Dear colleague,

In a single determinant the Gaunt energy is a current--current integral plus exchange. Closed shells carry no current. In caesium the integral over the one unpaired current cancels against that electron's exchange with itself, so exchange terms make up the atom's whole Gaunt energy.

\subsection*{Conventions and claim}

I use Hartree atomic units and Gaussian electromagnetism, with $c$ the speed of light. The state $\Phi$ is one Slater determinant of $N$ orthonormal bound Dirac spinors of positive energy, labelled $a,b$. A spinor $\psi_p$ has a large two-component part $L_p$ and a small one $S_p$, and $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ as its off-diagonal blocks. The transition currents and the total charge current are
\begin{equation}\label{current}
\mathbf j_{pq}=-c\,\psi_p^\dagger\boldsymbol\alpha\psi_q
=-c\left(L_p^\dagger\boldsymbol\sigma S_q+S_p^\dagger\boldsymbol\sigma L_q\right),
\qquad \mathbf j=\sum_a\mathbf j_{aa},
\end{equation}
with $\mathbf j_{qp}=\mathbf j_{pq}^*$. With $\mathbf e=(\mathbf r_1-\mathbf r_2)/r_{12}$, the Gaunt and Breit operators are
\begin{equation}\label{operators}
g_{\mathrm G}=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}},\qquad
g_{\mathrm B}=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf e)(\boldsymbol\alpha_2\cdot\mathbf e)}{2r_{12}}.
\end{equation}
For two vector fields I abbreviate
\begin{equation}
[\mathbf f|\mathbf h]=\iint\frac{\mathbf f(\mathbf r_1)\cdot\mathbf h(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
The claim is that the mean Gaunt energy is a direct term plus an exchange term,
\begin{equation}\label{claim}
E_{\mathrm G}=D_{\mathrm G}+X_{\mathrm G},\qquad
D_{\mathrm G}=-\frac{1}{2c^2}[\mathbf j|\mathbf j],\qquad
X_{\mathrm G}=\frac{1}{2c^2}\sum_{a,b}[\mathbf j_{ab}|\mathbf j_{ba}],
\end{equation}
where the sum includes $a=b$, and that $\mathbf j=0$ for closed shells.

\subsection*{First route: permutations and time reversal}

Expand $\Phi$ into its $N!$ signed products of spinors. By antisymmetry, each of the $N(N-1)/2$ electron pairs contributes as much as the pair $1,2$. When you integrate over the other electrons, orthonormality forces the permutations in bra and ket either to agree or to differ by the swap of $1$ and $2$, which costs a sign. Each ordered pair of spinors occurs $(N-2)!$ times, so its weight is $\tfrac12N(N-1)(N-2)!/N!=\tfrac12$:
\begin{equation}\label{pairs}
E_{\mathrm G}=\frac12\sum_{a,b}\left(\langle ab|g_{\mathrm G}|ab\rangle-\langle ab|g_{\mathrm G}|ba\rangle\right).
\end{equation}
I have added the terms $a=b$, which cancel within the bracket. Each matrix $\boldsymbol\alpha$ acts on one electron, so by \eqref{current}
\begin{equation}
\langle ab|g_{\mathrm G}|ab\rangle=-\frac{[\mathbf j_{aa}|\mathbf j_{bb}]}{c^2},\qquad
\langle ab|g_{\mathrm G}|ba\rangle=-\frac{[\mathbf j_{ab}|\mathbf j_{ba}]}{c^2}.
\end{equation}
In the direct term the sums over $a$ and $b$ separate, and each gives $\mathbf j$. This proves \eqref{claim}. The same steps give the Breit terms $D_{\mathrm B}$ and $X_{\mathrm B}$, with the kernel $\delta_{\mu\nu}/r_{12}$ replaced by $(\delta_{\mu\nu}+e_\mu e_\nu)/2r_{12}$, where $\mu,\nu$ are Cartesian indices.

Time reversal sends $\psi$ to its Kramers partner $\bar\psi=-i\Sigma_y\psi^*$, with $\Sigma_y=\mathrm{diag}(\sigma_y,\sigma_y)$. From $\sigma_y\boldsymbol\sigma\sigma_y=-\boldsymbol\sigma^*$ follows $\Sigma_y\boldsymbol\alpha\Sigma_y=-\boldsymbol\alpha^*$, and hence
\begin{equation}
\bar\psi^\dagger\boldsymbol\alpha\bar\psi
=\psi^{\mathsf T}\Sigma_y\boldsymbol\alpha\Sigma_y\psi^*
=-\left(\psi^\dagger\boldsymbol\alpha\psi\right)^*
=-\psi^\dagger\boldsymbol\alpha\psi .
\end{equation}
Partners thus carry opposite currents at every point. If each occupied spinor is accompanied by its partner, then $\mathbf j=0$ and $D_{\mathrm G}=D_{\mathrm B}=0$.

To resolve the remaining exchange into components, write $(L_aS_b|S_bL_a)=[L_a^\dagger\boldsymbol\sigma S_b|S_b^\dagger\boldsymbol\sigma L_a]$, and likewise for other orders. Inserting \eqref{current} into $X_{\mathrm G}$ gives four classes of integrals. The $(SL|LS)$ sum equals the $(LS|SL)$ sum after the electrons and the labels are swapped, and the $(SL|SL)$ sum is the complex conjugate of the $(LS|LS)$ sum. For a closed shell, therefore,
\begin{equation}\label{closed}
E_{\mathrm G}=X_{\mathrm G}=\sum_{a,b}\left\{(L_aS_b|S_bL_a)+\mathrm{Re}\,(L_aS_b|L_bS_a)\right\}.
\end{equation}
Every integral couples a large to a small component at each of the two electrons.

\subsection*{Second route: fields, fluctuations and rotations}

Now I start from the coupling $\boldsymbol\alpha\cdot\mathbf A$ of a Dirac electron to a vector potential. With the transform $\tilde f(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}f\,d^3r$, electron $l$ has the current operator $\mathbf J_l=-c\,\boldsymbol\alpha_l e^{-i\mathbf k\cdot\mathbf r_l}$, and its coupling is
\begin{equation}
\boldsymbol\alpha_l\cdot\mathbf A(\mathbf r_l)=-\frac1c\int\frac{d^3k}{(2\pi)^3}\,\mathbf J_l^\dagger\cdot\tilde{\mathbf A}.
\end{equation}
Without retardation, the Lorenz-gauge field equation is Poisson's equation, so another electron $l'$ produces $\tilde{\mathbf A}=4\pi\mathbf J_{l'}/ck^2$. Count each pair once and put $\mathbf J=\sum_l\mathbf J_l$. Since $\boldsymbol\alpha\cdot\boldsymbol\alpha=3$, each excluded self-term is $\mathbf J_l^\dagger\cdot\mathbf J_l=3c^2$, and the interaction is
\begin{equation}\label{field}
V=-\frac{1}{2c^2}\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\left(\mathbf J^\dagger\cdot\mathbf J-3c^2N\right).
\end{equation}
Because $4\pi/k^2$ is the transform of $1/r$, this is the sum of $g_{\mathrm G}$ over pairs.

Complete the occupied spinors to an orthonormal basis by unoccupied ones $u$, including those of negative energy. The one-electron operator $\mathbf J$ either leaves $\Phi$ unchanged or replaces one spinor $a$ by a spinor $u$:
\begin{equation}
\mathbf J\Phi=\tilde{\mathbf j}\,\Phi+\sum_{a,u}\tilde{\mathbf j}_{ua}\Phi_a^u,\qquad
\langle\mathbf J^\dagger\cdot\mathbf J\rangle=|\tilde{\mathbf j}|^2+\sum_{a,u}|\tilde{\mathbf j}_{ua}|^2 .
\end{equation}
The second relation splits the mean square current into the squared mean and a fluctuation. Completeness gives, for each $a$,
\begin{equation}
\sum_u|\tilde{\mathbf j}_{ua}|^2+\sum_b|\tilde{\mathbf j}_{ba}|^2=3c^2 .
\end{equation}
Eliminating the unoccupied spinors cancels the constant in \eqref{field} and leaves
\begin{equation}\label{fourier}
\langle V\rangle=-\frac{1}{2c^2}\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\Bigl(|\tilde{\mathbf j}|^2-\sum_{a,b}|\tilde{\mathbf j}_{ba}|^2\Bigr).
\end{equation}
By the convolution theorem this is \eqref{claim}, and it shows that $D_{\mathrm G}\le0\le X_{\mathrm G}$.

In the Coulomb gauge the source of $\mathbf A$ is the transverse current, so the projector $\delta_{\mu\nu}-k_\mu k_\nu/k^2$ enters every scalar product and $3c^2$ becomes $2c^2$. The transform of $r$, taken with a convergence factor, is $-8\pi/k^4$. The kernel in real space is then
\begin{equation}
\frac{\delta_{\mu\nu}}{r}-\frac12\,\partial_\mu\partial_\nu r=\frac{\delta_{\mu\nu}+e_\mu e_\nu}{2r},
\end{equation}
which is the Breit kernel. A projection cannot lengthen a vector, so \eqref{fourier} gives $0\le X_{\mathrm B}\le X_{\mathrm G}$.

For the closed shell I use central-field spinors, with real radial functions $P,Q$ and spinor spherical harmonics $\Omega_{\kappa m}$, where $\kappa$ is Dirac's angular quantum number and $m$ the projection of the total angular momentum:
\begin{equation}\label{central}
L=\frac Pr\,\Omega_{\kappa m},\qquad S=-i\,\frac Qr\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_{\kappa m}.
\end{equation}
The identity $\boldsymbol\sigma(\boldsymbol\sigma\cdot\hat{\mathbf r})=\hat{\mathbf r}+i\,\hat{\mathbf r}\times\boldsymbol\sigma$ turns \eqref{current} into
\begin{equation}\label{loop}
\mathbf j_{aa}=-\frac{2cPQ}{r^2}\;\hat{\mathbf r}\times\left(\Omega_{\kappa m}^\dagger\boldsymbol\sigma\,\Omega_{\kappa m}\right).
\end{equation}
Rotations mix the members of a subshell unitarily, so the sum of $\Omega_{\kappa m}^\dagger\boldsymbol\sigma\Omega_{\kappa m}$ over all $m$ is a rotationally invariant vector field. Its value at $\hat{\mathbf r}$ is unchanged by rotations about $\hat{\mathbf r}$ and hence has no component perpendicular to it. The cross product vanishes, and again $\mathbf j=0$ and $D_{\mathrm G}=D_{\mathrm B}=0$. What remains of \eqref{fourier} is the exchange sum \eqref{closed}.

\subsection*{Your caesium atom}

Take $N=55$ electrons, with one in a $6s_{1/2}$ spinor $v$ and the rest in full subshells. The total current is that of $v$. For $m=\tfrac12$, equation \eqref{loop} gives a circulation about the $z$ axis,
\begin{equation}
\mathbf j=\mathbf j_{vv}=\frac{cP_vQ_v}{2\pi r^2}\,\hat{\mathbf z}\times\hat{\mathbf r}.
\end{equation}
Its direct energy $-[\mathbf j_{vv}|\mathbf j_{vv}]/2c^2$ cancels the term $a=b=v$ of $X_{\mathrm G}$. With $X_{\mathrm{core}}$ the sum \eqref{closed} over the core,
\begin{equation}\label{atom}
E_{\mathrm G}=X_{\mathrm{core}}+\frac1{c^2}\sum_{a\in\mathrm{core}}[\mathbf j_{va}|\mathbf j_{av}].
\end{equation}
Each term of the last sum is non-negative, so at fixed spinors the Gaunt interaction weakens the binding of the valence electron.

For a core $s$ shell $a$, the harmonics are constant spin functions $\chi_m/\sqrt{4\pi}$, and \eqref{central} gives
\begin{equation}
\mathbf j_{va}=-\frac{c}{4\pi r^2}\,\chi_m^\dagger\left(U\,\hat{\mathbf r}\times\boldsymbol\sigma-iW\hat{\mathbf r}\right)\chi_{m'},
\end{equation}
with $U=P_vQ_a+Q_vP_a$ and $W=P_vQ_a-Q_vP_a$. These currents are linear in $\hat{\mathbf r}$, so they select the dipole term $(r_</r_>^2)\,\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$ of $1/r_{12}$, where $r_<$ and $r_>$ are the smaller and larger radius. Define
\begin{equation}
R[f]=\int_0^\infty\!\!\int_0^\infty f(r_1)f(r_2)\,\frac{r_<}{r_>^2}\,dr_1\,dr_2 .
\end{equation}
The first angular integration replaces $\hat{\mathbf r}_2$ by $(4\pi/3)\hat{\mathbf r}_1$. In the second, $|\hat{\mathbf z}\times\hat{\mathbf r}|^2$ integrates to $8\pi/3$, while $(\hat{\mathbf r}\times\boldsymbol\sigma)^2=2$ and the cross terms of $U$ and $W$ vanish. The direct energy, the exchange of $v$ with both electrons of the shell, and the shell's own exchange are then
\begin{equation}
D_{\mathrm G}=-\tfrac49R[P_vQ_v],\qquad
X_{va}=\tfrac23R[U]+\tfrac13R[W],\qquad
X_{aa}=\tfrac83R[P_aQ_a].
\end{equation}

For numbers I take an unscreened model, with hydrogenic functions of one assumed charge $Z=55$, and keep the energies to order $c^{-2}$. Then $S=\boldsymbol\sigma\cdot\mathbf p\,L/2c$, and the $ns$ functions are
\begin{equation}
P=\frac{2Z^{3/2}}{n^{5/2}}\,r\,e^{-Zr/n}\mathcal L_{n-1}^{(1)}\!\left(\frac{2Zr}{n}\right),\qquad
Q=\frac{P'-P/r}{2c},
\end{equation}
with Laguerre polynomials normalised to $\mathcal L_{n-1}^{(1)}(0)=n$. For a regular, exponentially decaying function $F$, two integrations by parts give
\begin{equation}
R[r^2F']=-2\int_0^\infty r^3FF'\,dr=3\int_0^\infty r^2F^2\,dr .
\end{equation}
Here $F=P^2/4cr^2$ for $PQ$, $F=P_vP_a/2cr^2$ for $U$, and $F=-\int_r^\infty W(t)\,t^{-2}\,dt$ for $W$. The closed $1s$ shell has no direct energy, but an exchange energy $Z^3/4c^2$, or 60.3~eV. The unpaired current has the direct energy $-(1/12c^2)\int_0^\infty P_v^4r^{-2}\,dr$, or $-0.362$~meV, which its self-exchange removes. Its exchange with the $1s$ shell stays in \eqref{atom} and is 241~meV. These values belong to the unscreened model, not to the real atom.

The transition current between $6s$ and $1s$ is concentrated within a few $1s$ radii $1/Z$, where it is far stronger than the unpaired electron's own current, which oscillates weakly out to large radii. The curves are the radial factors $U$ and $W$ of the former and $2P_vQ_v$ of the latter (the value of $U$ for $a=v$), in the unscreened model with $Z=55$. The energies are quadratic in these factors, and the exchange with the $1s$ shell is about 660 times the magnitude of the direct energy.

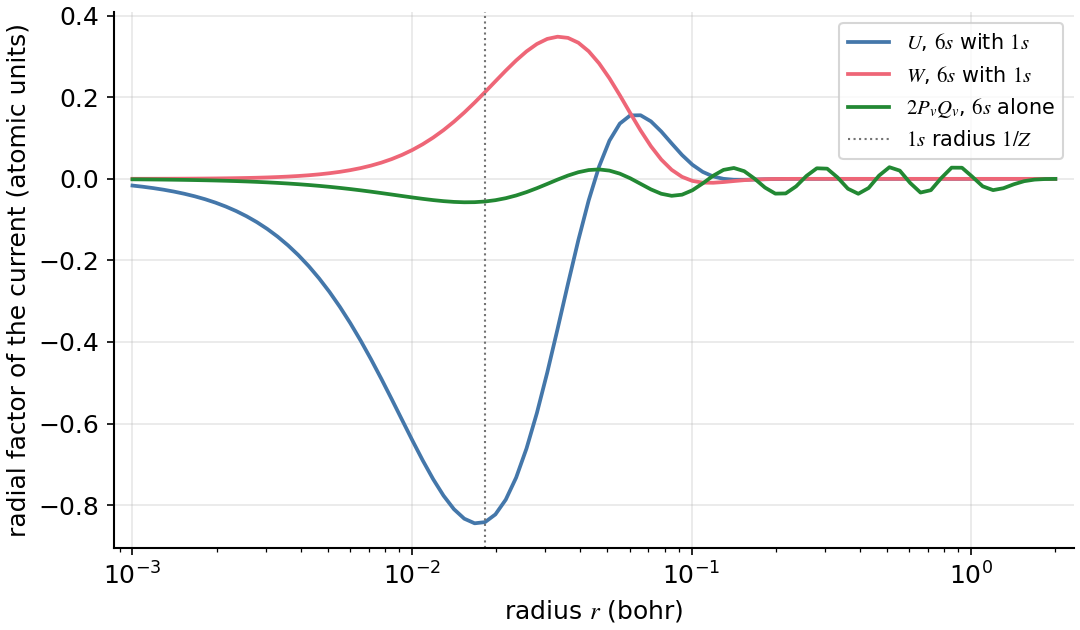

\subsection*{What each route assumes}

Both routes assume one determinant of orthonormal spinors and an instantaneous interaction, taken as a mean value at fixed spinors. Neither requires the spinors to be self-consistent.

The first takes the operators \eqref{operators} as given. Its closed shell is a set of complete Kramers pairs. It uses no spatial symmetry, so its conclusion holds for Kramers-paired molecules as well as atoms.

The second obtains the operators from minimal coupling, a choice of gauge and the unretarded field equation, with self-interaction excluded. It needs a complete one-electron basis, in which the negative-energy spinors stay empty. Its closed shell is a set of full central-field subshells, with the same radial functions for every $m$, and it makes no use of time reversal.

Equation \eqref{atom} needs a core that meets one of these two closed-shell conditions. If you let the unpaired electron polarise the core so that it carries a current $\mathbf j_{\mathrm{core}}$, equation \eqref{claim} still holds, and you must add the direct terms $-[\mathbf j_{\mathrm{core}}|\mathbf j_{vv}]/c^2-[\mathbf j_{\mathrm{core}}|\mathbf j_{\mathrm{core}}]/2c^2$ to \eqref{atom}.

With best wishes